Holes in graphene, partly reflected between two parallel p–n junctions a distance $L$ apart, produce interference fringes. Warm electrons blur the fringes, and so does a density that varies across the device. The curves come from a model with abrupt junctions and ballistic, phase-coherent motion, and each panel has only one cause of blurring at work.

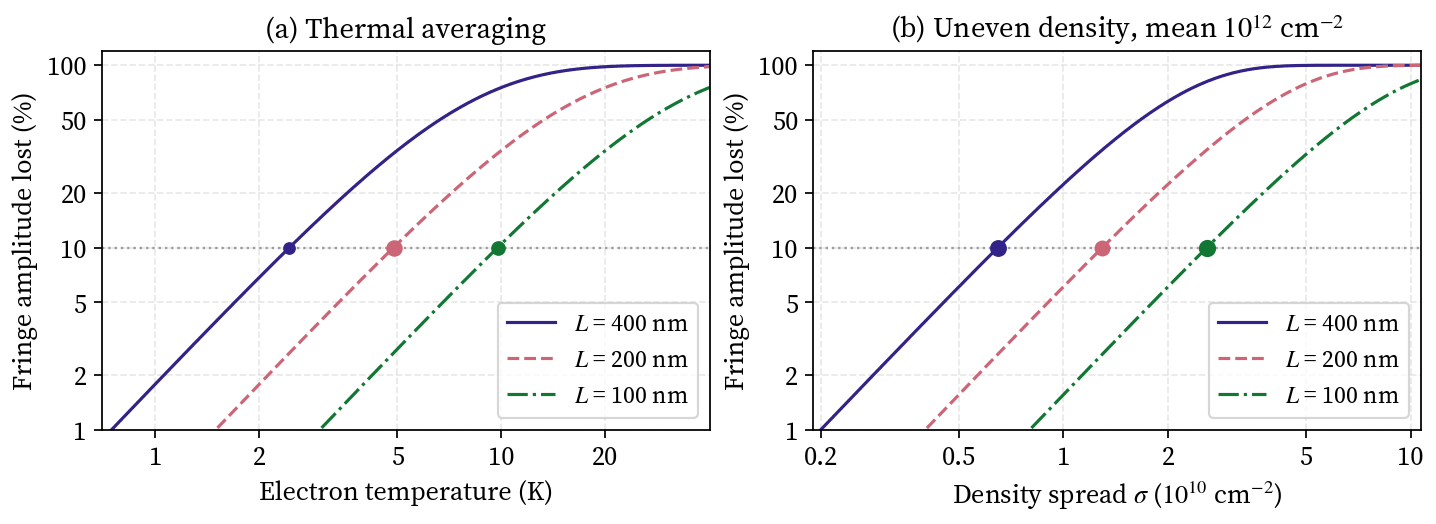

**1. Read the slope.** Both axes are logarithmic, so a straight stretch is a power law. Follow the solid blue curve in (a) from 1 K to 2 K: the loss rises almost fourfold. Doubling the cause quadruples the loss, as expected when a small spread in phase washes out a wave. The low ends in (b) have the same slope.

**2. Cut horizontally.** The dots mark equal damage, 10%. Read the green dot's position on each horizontal axis. One is a temperature, the other a density, so they need a common currency: energy.

- *Temperature:* the thermal window has an rms width of $\pi k_BT/\sqrt3$, or 0.156 meV per kelvin.
- *Density:* in graphene $E\propto\sqrt n$, so a 1% change in density $n$ shifts the energy by 0.5%. Here $E=117$ meV, and $10^{10}$ cm$^{-2}$ is 1% of the mean density, which makes 0.58 meV.

Multiply each reading by its factor. Both products come to about 1.5 meV. Repeat with the blue dots: the two energies agree again, at a quarter of that value, because a path four times longer turns the same energy spread into four times the phase spread.

So, for small losses at this mean density, an unevenness of $10^{10}$ cm$^{-2}$ blurs the fringes as much as a temperature just under 4 K, whatever the cavity length.

**3. Find where the exchange rate fails.** Go up the blue curve in (a) to 10 K. The same rms energy in (b) lies near $\sigma=2.7$ on the axis. Compare the heights: the uneven density now does more damage. Small losses depend only on the rms width; large ones also depend on the shape of the distribution, and the thermal one is not Gaussian.